McWhorter flicker noise from tunnelling into oxide traps: working notes for a SiC MOSFET model

I want the spectrum of the flat-band voltage V_fb when electrons tunnel between a channel and traps in the gate oxide. The target is a 1/f law with its prefactor and its frequency limits.

CONVENTIONS

q > 0 is the elementary charge, so an electron carries −q. Depth x runs from the semiconductor interface (x = 0) to the gate (x = t_ox). The gate area is W L, and C_ox = ε_ox/t_ox is the oxide capacitance per area. Nt counts traps per volume and per energy. Spectral densities S(f) are one-sided: the variance is ∫ S df over f from 0 to ∞. I write ω = 2πf.

PREMISES

(a) Traps are uniform in depth for 0 < x < d, with d < t_ox, and uniform in energy for |E − E_F| < Δ. Each holds zero or one electron, without spin multiplicity.

(b) The channel and its interface states form a reservoir in equilibrium at temperature T and fixed Fermi level E_F. It offers states at each trap energy in the window, with a coupling that does not depend on energy.

(c) Exchange is elastic tunnelling through a rectangular barrier. Its height φ_b above the electron's energy of motion along x, and the mass m in the oxide, are the same for all traps.

(d) Traps switch independently. The charge of each is averaged over the gate area when I compute its effect on V_fb.

STEP 1: ONE ELECTRON AND THE FLAT-BAND VOLTAGE

Flat band means zero field at the semiconductor surface. I add one electron at depth x, as a sheet of charge −q/(W L). By Gauss's law its contribution to the field is zero between the semiconductor and the sheet, and −q/(W L ε_ox) between the sheet and the gate. The gate potential relative to the semiconductor is minus the integral of the field, so

δV_fb = ∫ q/(W L ε_ox) dy, from y = x to t_ox
      = [q/(W L C_ox)] (1 − x/t_ox).   (1)

Trapping an electron raises V_fb. I first set the bracket (1 − x/t_ox) to 1, which counts the charge at the interface, and restore it in step 6.

STEP 2: TUNNELLING TIME

Under the barrier the Schrödinger equation reads (ħ²/2m) ψ″ = φ_b ψ. Its decaying solution is ψ ∝ exp(−κx) with κ = √(2mφ_b)/ħ. By Fermi's golden rule the exchange rate Γ is proportional to the squared coupling. For identical localised traps this follows |ψ|² ∝ exp(−2κx). With τ = 1/Γ,

τ(x) = τ1 exp(x/λ),   λ = 1/(2κ) = ħ/(2√(2mφ_b)).   (2)

The extreme values are τ1 at x = 0 and τ2 = τ1 exp(d/λ) at x = d.

STEP 3: SPECTRUM OF ONE TRAP

Let p(E) = 1/(1 + exp[(E − E_F)/kT]). Capture needs a filled reservoir state and emission an empty one, so an empty trap fills at rate Γp and a filled trap empties at rate Γ(1 − p). The probability P(t) that the trap is filled obeys

dP/dt = Γp(1 − P) − Γ(1 − p)P = Γ(p − P).

The stationary value is p, and a deviation decays as exp(−t/τ). If the trap is filled at time 0, then P(t) = p + (1 − p) exp(−t/τ). The occupancy s(t) is 0 or 1, hence its autocovariance is

C(t) = p·P(t) − p² = p(1 − p) exp(−|t|/τ).

The Wiener–Khinchin theorem for this stationary process gives

S_s(f) = 4 ∫ C(t) cos(ωt) dt, from t = 0 to ∞
       = 4p(1 − p) τ/(1 + ω²τ²).   (3)

Integrating (3) over f from 0 to ∞ returns p(1 − p), the variance of s, which confirms the factor 4.

STEP 4: SUM OVER ENERGY

Independent fluctuations add in their spectra. I average over trap placement, so the sum becomes an integral with Nt W L dx dE traps per element:

S_Vfb = [q/(W L C_ox)]² Nt W L ∫dE p(1 − p) ∫dx 4τ/(1 + ω²τ²).   (4)

The integrals separate because τ depends on x and p on E. Differentiating p gives dp/dE = −p(1 − p)/kT, so

∫ p(1 − p) dE = kT [p(E_F − Δ) − p(E_F + Δ)] = kT tanh(Δ/2kT).   (5)

For Δ ≫ kT this tends to kT. Traps far from E_F on the scale of kT stay filled or empty and contribute little variance.

STEP 5: SUM OVER DEPTH

From (2), dx = λ dτ/τ. The factor τ in the numerator cancels:

∫ 4τ/(1 + ω²τ²) dx = 4λ ∫ dτ/(1 + ω²τ²), from τ1 to τ2
                   = (4λ/ω) [arctan(ωτ2) − arctan(ωτ1)]
                   = (λ/f) g(f),

g(f) = (2/π) [arctan(ωτ2) − arctan(ωτ1)].   (6)

Putting (5) and (6) into (4), one factor W L cancels:

S_Vfb = [q² kT Nt λ/(W L C_ox² f)] tanh(Δ/2kT) g(f).   (7)

For ωτ1 ≪ 1 ≪ ωτ2 the two arctangents tend to 0 and π/2, so g tends to 1. With Δ ≫ kT as well,

S_Vfb = q² kT Nt λ/(W L C_ox² f),
for 1/(2πτ2) ≪ f ≪ 1/(2πτ1).   (8)

This is the McWhorter result. The factor 2π in the limits comes from ω = 2πf.

STEP 6: LIMITS AND CORRECTIONS

Since arctan(ωτ2) = π/2 − arctan(1/ωτ2), and arctan z < z for z > 0,

0 < 1 − g < (2/π) [ωτ1 + 1/(ωτ2)].   (9)

Outside the 1/f range, (6) gives two other laws. For ωτ2 ≪ 1, g/f tends to 4(τ2 − τ1), a white spectrum. For ωτ1 ≫ 1, g/f tends to (1/τ1 − 1/τ2)/(π²f²), a 1/f² spectrum.

At a given f in the 1/f range, the depth with the largest contribution maximises τ/(1 + ω²τ²). Setting the derivative with respect to τ to zero gives ωτ = 1, hence

x* = λ ln[1/(2πfτ1)].   (10)

A lower frequency therefore probes deeper traps, by λ for each factor e in f.

Finally I restore the bracket of (1). It multiplies the integrand over x by (1 − x/t_ox)², which lies between (1 − d/t_ox)² and 1. The corrected spectrum therefore lies between (1 − d/t_ox)² times (7) and (7) itself.

NUMERICAL ILLUSTRATION: A MODEL SiC MOSFET AT 400 K

I take W = 100 µm, L = 1 µm, t_ox = 50 nm and f = 1000 Hz. The other inputs are assumed model parameters, so the results belong to the model and are not measured properties of SiC or its oxide:

- assumed trap density Nt = 10¹⁹ cm⁻³ eV⁻¹, to represent a high near-interface density
- assumed trap depth range d = 2.5 nm and energy half-width Δ = 0.3 eV
- assumed relative permittivity of the oxide 4
- assumed tunnelling mass 0.4 electron masses and barrier φ_b = 2.5 eV
- assumed shortest time constant τ1 = 1 ns

The intermediate values are:

kT = 34.5 meV
C_ox = 7.08 × 10⁻⁴ F/m²
λ = 0.0976 nm
τ2 = 133 s
1/(2πτ2) = 0.00119 Hz
1/(2πτ1) = 1.59 × 10⁸ Hz

The chosen f lies inside the 1/f range: by (9), 1 − g is below 4.76 × 10⁻⁶. The energy factor tanh(Δ/2kT) is 0.99967. Equation (8) then gives

S_Vfb = 1.72 × 10⁻¹¹ V²/Hz,

or √S_Vfb = 4.15 µV/√Hz. By (10) the largest contribution comes from x* = 1.17 nm.

Frequency f is varied in the plot of S_Vfb from (7) and (8), with T = 400 K and all other model inputs held at the values above. Well between the two marked limits the curves coincide. Far below 1/(2πτ2) the spectrum (7) levels off to white noise, and far above 1/(2πτ1) it falls as 1/f², so (8) overestimates the noise on both sides.

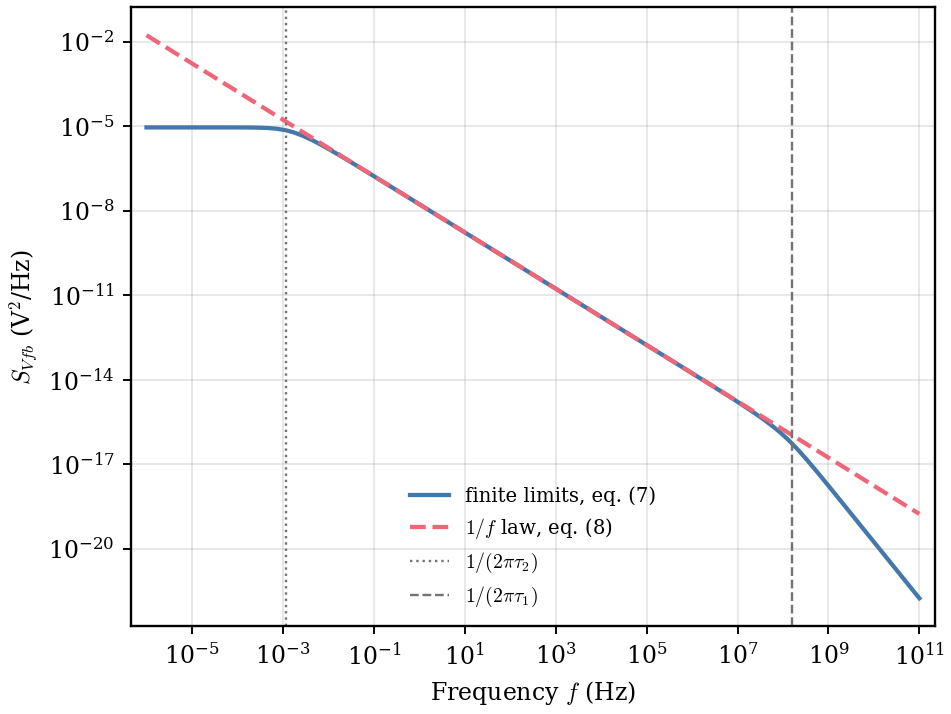

Integrating over depth with the weight (1 − x/t_ox)², and keeping the finite energy window, I get 1.64 × 10⁻¹¹ V²/Hz. For this model, (8) therefore exceeds the weighted result by 4.9 percent.